# Strength of the first LiH absorption line

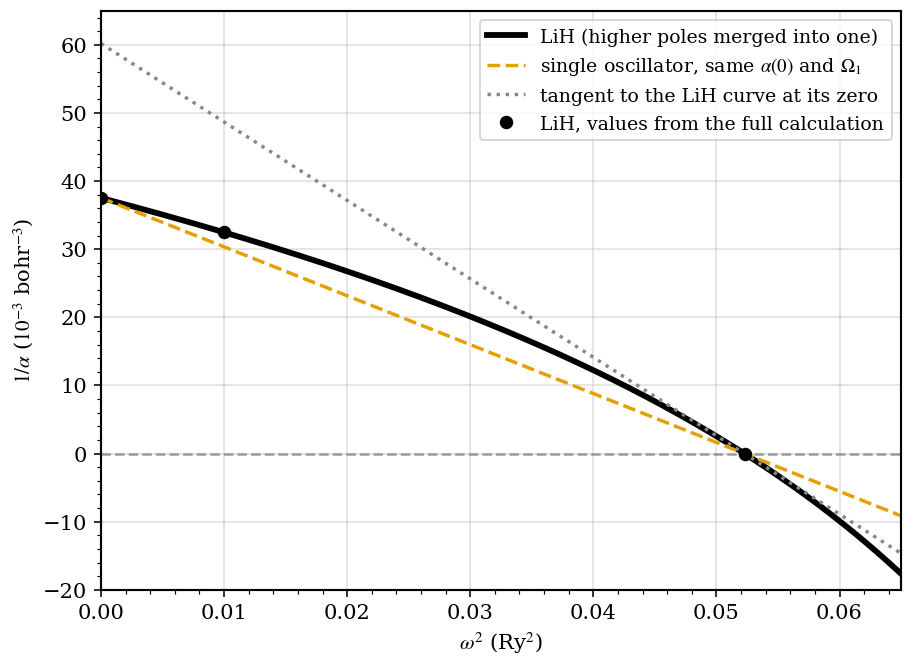

Hi Nomvula,

Use an oscillator strength of **0.22** for the first line, with light polarized along the bond. You can get it from the plot with a ruler.

The plot shows the inverse of the polarizability $\alpha$ against the squared light frequency $\omega^2$. Each excitation adds a term $4f/(\Omega^2-\omega^2)$ to $\alpha$, where $\Omega$ is its frequency and $f$ its strength (the 4 comes from Rydberg units). Close to the first excitation, its own term swamps all the others, so the black curve crosses zero with a slope set by $f_1$ alone. The dotted line carries that slope back to $\omega=0$. Read its height $T$ on the left axis, remembering the factor $10^{-3}$, and take the crossing at $\Omega_1^2\approx0.052$ Ry²:

$$f_1=\frac{\Omega_1^2}{4T}\approx0.22$$

The left axis gives you a second number. Divide the height at which the black curve starts by $T$. The result is the first excitation's share of the static polarizability, a little over 0.6. Higher excitations supply the rest, and they are what bends the black curve.

This settles your question about the one-oscillator model: don't use it for absorption. The orange line has the correct static polarizability and the correct resonance, but its shallower slope means $f\approx0.35$. It credits the first line with everything the higher excitations do, and would make your absorption about 1.6 times too strong. Keep the first oscillator at 0.22 and add a second one at higher frequency.

The black curve itself merges all higher excitations into one, but that doesn't affect the slope at the crossing. The basis set matters more: this is a time-dependent density-functional calculation in a small basis, and larger ones raise the static polarizability by 12 to 22%. So treat 0.22 as the value for this model, not as a benchmark for the real molecule.

Best,
Tomasz